\section*{Solution key: how many functions can one floating-gate threshold gate realise?}

\textbf{Problem.} Three binary inputs $x_1,x_2,x_3$ couple through capacitors $C_1,C_2,C_3\ge 0$ to one floating gate. The floating gate has a further constant capacitance $C_0>0$ to ground and holds a fixed free charge $Q$. It drives an ideal comparator whose output is $y=1$ if the floating-gate voltage $V_F$ exceeds $V_M$, and $y=0$ otherwise. Logic 0 and 1 stand for $0$ and $V_{DD}$. Each capacitor may be driven by its input $x_i$ or by the complement $1-x_i$. The capacitances, the charge and the choice of complements are fixed at design time, and each design gives one Boolean function. Find how many functions the designs reach, and compare the number with the general bound for $n$ inputs,
\begin{equation}
T_n\le B_n=2\sum_{k=0}^{n}\binom{2^n-1}{k},
\label{bound}
\end{equation}
where $T_n$ is the number of functions that one linear threshold gate can realise. A binomial coefficient with $k$ larger than its upper entry is zero.

\subsection*{(a) From capacitors to a linear inequality [3 marks]}

Let $z_i$ be the signal that drives capacitor $i$, so $z_i=x_i$ or $z_i=1-x_i$. Conservation of the free charge on the floating gate gives
\begin{equation}
\sum_{i=1}^{3} C_i\,(V_F-V_{DD}z_i)+C_0V_F=Q .
\end{equation}
With $C_T=C_0+C_1+C_2+C_3$ this becomes
\begin{equation}
V_F=\frac{V_{DD}\sum_i C_i z_i+Q}{C_T}.
\label{vf}
\end{equation}
Choose a unit capacitance $C_u$ and write $c_i=C_i/C_u$. The condition $V_F>V_M$ is then
\begin{equation}
\sum_i c_i z_i>t,\qquad t=\frac{C_TV_M-Q}{C_uV_{DD}} .
\label{gate}
\end{equation}
A complemented input contributes $c_i(1-x_i)=c_i-c_ix_i$. It therefore acts as a weight $-c_i$ on $x_i$, and its constant part moves into the threshold. In terms of the original inputs the gate obeys
\begin{equation}
y=1\quad\Longleftrightarrow\quad u(x)=\sum_i w_ix_i-\theta>0,
\label{ltg}
\end{equation}
with $w_i=\pm c_i$ of either sign. Since $Q$ may take any real value, so may $\theta$. The designs thus cover all three-input linear threshold functions.

\subsection*{(b) Proof of the general bound [5 marks]}

Take $n$ inputs and regard $(w_1,\dots,w_n,\theta)$ as a point in a space of dimension $d=n+1$. For each input word $x$, the equation $u(x)=0$ is a hyperplane through the origin of this space, with normal $(x,-1)$. Different words have non-proportional normals, so there are $N=2^n$ distinct hyperplanes.

A design may lie on a hyperplane, with $u(x)=0$ and hence $y=0$ for some word. Raising $\theta$ by half the smallest positive value of $u$, or by any positive amount if no value is positive, removes all such ties and leaves the function unchanged. Every threshold function therefore has a design off all the hyperplanes. There the signs of all $u(x)$ define one region, and they also define the function. Two different regions differ in at least one sign. Hence $T_n$ equals the number of regions.

It remains to bound the number $r$ of regions made by $N$ distinct hyperplanes through the origin in $d$ dimensions. The claim is
\begin{equation}
r\le G(N,d)=2\sum_{k=0}^{d-1}\binom{N-1}{k}.
\end{equation}
For $N=1$ there are two regions, and $G(1,d)=2$. For $d=1$ the one possible hyperplane is the origin, which leaves two half-lines, and $G(N,1)=2$.

Now let $N\ge2$ and $d\ge2$, and insert the last hyperplane $H$ after the others. Each old region is convex, so $H$ either misses it or cuts it into two. The cuts correspond one to one to the regions into which the old hyperplanes divide $H$. Inside $H$, which has dimension $d-1$, the old hyperplanes leave at most $N-1$ distinct traces. Since $G$ does not decrease with its first argument, induction gives
\begin{equation}
r\le G(N-1,d)+G(N-1,d-1).
\label{rec}
\end{equation}
Pascal's rule, $\binom{N-2}{k}+\binom{N-2}{k-1}=\binom{N-1}{k}$, turns the right-hand side into $G(N,d)$. This proves the claim. Setting $N=2^n$ and $d=n+1$ yields (\ref{bound}).

\subsection*{(c) The smallest case with an excluded function: two inputs [3 marks]}

For $n=1$ the bound is $B_1=4$, which equals the number of all one-input functions and excludes none. For $n=2$,
\begin{equation}
B_2=2\left[\binom30+\binom31+\binom32\right]=14,
\end{equation}
while there are $2^4=16$ functions in all. At least two functions must be out of reach.

The three-input gate becomes a two-input gate when $C_3$ is driven by $x_3$ uncomplemented and this input is held at ground, because $C_3$ then merely adds to $C_0$. Its designs include the following functions:
\begin{itemize}
\item the two constants;
\item the four literals $x_1$, $1-x_1$, $x_2$ and $1-x_2$;
\item four functions $z_1z_2$, one for each choice of complements, with $c_1=c_2=1$ and $t=3/2$;
\item four functions $z_1\vee z_2$, with $c_1=c_2=1$ and $t=1/2$.
\end{itemize}
Their number is $2+4+4+4=14$, so the bound is attained.

The two missing functions are exclusive-OR and its complement. Exclusive-OR would require $w_1>\theta$ and $w_2>\theta$, together with $0\le\theta$ and $w_1+w_2\le\theta$. The first pair gives $w_1+w_2>2\theta$, and the second pair gives $w_1+w_2\le2\theta$, a contradiction. For the complement, $0>\theta$ and $w_1+w_2>\theta$ give $w_1+w_2>2\theta$, while $w_1\le\theta$ and $w_2\le\theta$ give the opposite.

\subsection*{(d) The full gate: three inputs [5 marks]}

With non-negative $c_i$, raising any $z_i$ from 0 to 1 cannot lower the sum in (\ref{gate}). Every realisable function is therefore monotone increasing in suitable literals $z_i$. The task is to list all monotone functions of $z_1,z_2,z_3$, and to find a design for each.

A monotone function is fixed by its minimal true sets, the smallest sets of literals whose joint value 1 makes $y=1$. No minimal set contains another. If the function depends on all three literals, the minimal sets together cover all three. Sort these functions by the number of one-element minimal sets:
\begin{itemize}
\item None: the single triple, two of the three pairs (3 ways), or all three pairs. This gives 5 functions.
\item One: the remaining two literals must form a pair. This gives 3 functions.
\item Two: the third literal could be covered by its own one-element set alone, which contradicts the assumption. This gives no function.
\item Three: this gives 1 function.
\end{itemize}
There are thus 9 monotone functions that depend on all three literals. Each has a design in the table, as do those that depend on fewer. The last column counts the distinct assignments of the inputs to the roles in the formula times the choices of complements.

\begin{center}
\begin{tabular}{llll}
\hline
Function & $(c_1,c_2,c_3)$ & $t$ & Number \\
\hline
constant 0 & $(0,0,0)$ & $1/2$ & $1$ \\
constant 1 & $(0,0,0)$ & $-1/2$ & $1$ \\
$z_1$ & $(1,0,0)$ & $1/2$ & $3\times2$ \\
$z_1z_2$ & $(1,1,0)$ & $3/2$ & $3\times4$ \\
$z_1\vee z_2$ & $(1,1,0)$ & $1/2$ & $3\times4$ \\
$z_1z_2z_3$ & $(1,1,1)$ & $5/2$ & $1\times8$ \\
$z_1\vee z_2\vee z_3$ & $(1,1,1)$ & $1/2$ & $1\times8$ \\
majority of $z_1,z_2,z_3$ & $(1,1,1)$ & $3/2$ & $1\times8$ \\
$z_1(z_2\vee z_3)$ & $(2,1,1)$ & $5/2$ & $3\times8$ \\
$z_1\vee z_2z_3$ & $(2,1,1)$ & $3/2$ & $3\times8$ \\
\hline
\end{tabular}
\end{center}

No function is counted twice. If a function depends on $x_i$, it either rises or falls with $x_i$, and this direction fixes whether the complement is used. The exact count is
\begin{equation}
T_3=2+3\cdot2+6\cdot4+9\cdot8=104.
\end{equation}
The general bound gives
\begin{equation}
B_3=2\left[\binom70+\binom71+\binom72+\binom73\right]=128.
\end{equation}
Out of $2^8=256$ functions the gate reaches the fraction 0.406, and the bound permits 0.500. The bound holds but is not attained.

\subsection*{(e) Two functions from one set of capacitors [3 marks]}

The last two rows of the table share their capacitors and differ in $t$, so a change of $Q$ converts one function into the other. From (\ref{gate}),
\begin{equation}
Q=C_TV_M-t\,C_uV_{DD}.
\end{equation}
Take a model gate with the assumed values $V_{DD}=1$ V, $V_M=0.55$ V, $C_u=1$ fF and $C_0=1$ fF. With $(c_1,c_2,c_3)=(2,1,1)$ the total capacitance is $C_T=5$ fF. In units of the elementary charge $e$, the required free charges are as follows:
\begin{itemize}
\item for $z_1(z_2\vee z_3)$, with $t=5/2$: $Q/e=1560$;
\item for $z_1\vee z_2z_3$, with $t=3/2$: $Q/e=7802$.
\end{itemize}
The difference is $C_uV_{DD}$, the charge that shifts $t$ by one unit.

In both designs the sums nearest to the threshold are $t-1/2$ and $t+1/2$. By (\ref{vf}) they place the floating gate at
\begin{equation}
V_F=V_M\mp\frac{C_uV_{DD}}{2C_T},
\end{equation}
which is 0.450 V and 0.650 V. A disturbance of $V_F$ smaller than 0.100 V in magnitude leaves every entry of the truth table unchanged.

\subsection*{(f) Why three inputs miss the bound [4 marks]}

The gap $B_3-T_3=24$ follows from the geometry of the cube whose corners are the eight input words. Insert the eight hyperplanes of part (b) one by one into the four-dimensional design space. When $m\ge1$ of them are present, the number of new regions equals the number of regions that they form inside the next hyperplane, which has dimension three.

No three corners of the cube are collinear. The middle one would lie strictly between the other two, and would have a coordinate strictly between 0 and 1. Hence the $m$ traces are distinct planes through the origin of a three-dimensional space. They cut the unit sphere in $m$ great circles. Suppose that $\mu_\ell$ planes meet in the line $\ell$. For $m\ge2$ each line gives two vertices on the sphere, and the number of edges is $2\sum_\ell\mu_\ell$. Any two great circles meet, so the network is connected, and Euler's formula gives the number of faces
\begin{equation}
f=2+2\sum_\ell(\mu_\ell-1).
\end{equation}
For $m=1$ there is no line and $f=2$, in agreement with this formula.

If every $\mu_\ell=2$, there are $\binom m2$ lines. The total number of regions is then
\begin{equation}
2+\sum_{m=1}^{7}2\left[1+\binom m2\right]=B_3 .
\end{equation}
A line with $\mu_\ell=3$ replaces three lines with $\mu_\ell=2$. Its contribution to the sum is 2 instead of 3, and two regions are lost. Such a line arises when four normals $(x,-1)$ span a space of dimension three, that is, when four corners of the cube are coplanar. Each coplanar quadruple is met once, when its last member is inserted.

To count the quadruples, write the dependence of four coplanar corners as $\sum_a\lambda_a x^{(a)}=0$ with $\sum_a\lambda_a=0$. All $\lambda_a$ are nonzero, because no three corners are collinear. For each coordinate, the $\lambda_a$ of the corners with value 1 sum to zero, as do those of the corners with value 0. Neither group can have exactly one member, so each coordinate is constant on the quadruple or splits it into two pairs.
\begin{itemize}
\item If a coordinate is constant, the quadruple is one of the 6 faces.
\item If all coordinates split it, two of them must use the same pairing. Three different pairings would give $\lambda_1=-\lambda_2=-\lambda_3=-\lambda_4$ together with $\lambda_3=-\lambda_4$, which forces zeros. Two coordinates with the same pairing obey $x_i=x_j$ or $x_i+x_j=1$ on all four corners. This gives $3\times2=6$ diagonal rectangles.
\end{itemize}
Each of these 12 planes contains exactly four corners, so no five corners are coplanar and no $\mu_\ell$ exceeds 3. Therefore
\begin{equation}
T_3=B_3-2\cdot12=104,
\end{equation}
in agreement with the enumeration in part (d). For two inputs the four normals lie in three dimensions, and any three of them are independent because no three corners of a square are collinear. No region is lost there, and the bound is attained.

\subsection*{(g) The fraction for many inputs [3 marks]}

A set of at most $n$ elements, chosen from $2^n-1$ objects, can be written as a list of $n$ entries, each of which is one of the objects or a blank. There are $(2^n)^n$ such lists, and every set has at least one list. Hence
\begin{equation}
B_n\le2\,(2^n)^n=2^{\,n^2+1},\qquad
\frac{T_n}{2^{2^n}}\le\frac{B_n}{2^{2^n}}\le2^{-(2^n-n^2-1)} .
\label{decay}
\end{equation}
For $n\ge7$ one has $n^2+1\le2^{n-1}$. This is true at $n=7$, where it reads $50\le64$. If it holds for $n$, then $2^n\ge2n^2+2\ge(n+1)^2+1$, since $n^2\ge2n$, and it holds for $n+1$. Consequently
\begin{equation}
\frac{T_n}{2^{2^n}}\le2^{-2^{n-1}}\qquad(n\ge7).
\end{equation}
The reachable fraction tends to zero at least doubly exponentially in $n$.

For small $n$ the bound can be evaluated directly. Let $D_n=2^n-\log_2B_n$, so that the reachable fraction is at most $2^{-D_n}$.

The base-2 logarithm of the number of functions is plotted against the number of inputs $n$, for all Boolean functions, for the bound $B_n$ and for the simpler bound $2^{n^2+1}$ from (\ref{decay}); the lines have meaning only at integer $n$. The vertical distance from the points up to the line for all functions is $D_n$, and it widens rapidly with $n$. The simpler bound lies above the points throughout and excludes functions only from $n=5$ on.

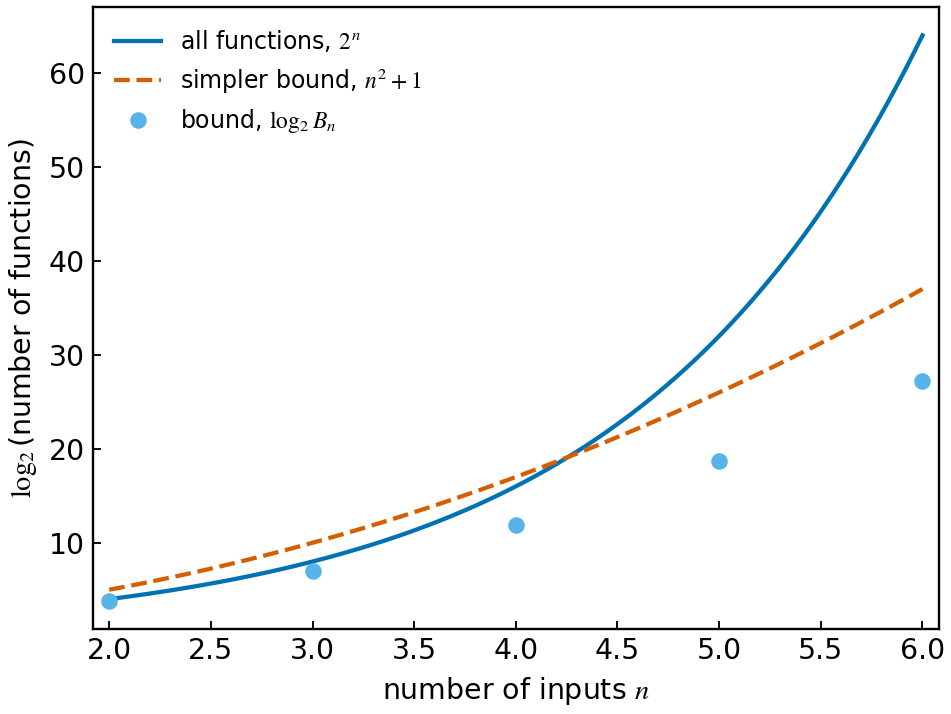

\begin{center}
\begin{tabular}{llll}
\hline
$n$ & $2^n$ & $\log_2B_n$ & $D_n$ \\
\hline
2 & 4 & 3.81 & 0.19 \\
3 & 8 & 7.00 & 1.00 \\
4 & 16 & 11.92 & 4.08 \\
5 & 32 & 18.65 & 13.35 \\
6 & 64 & 27.17 & 36.83 \\
\hline
\end{tabular}
\end{center}

The two-input gate meets the general statement with equality, $T_2=B_2$. The three-input gate obeys it with a deficit of two functions for each coplanar quadruple of input words.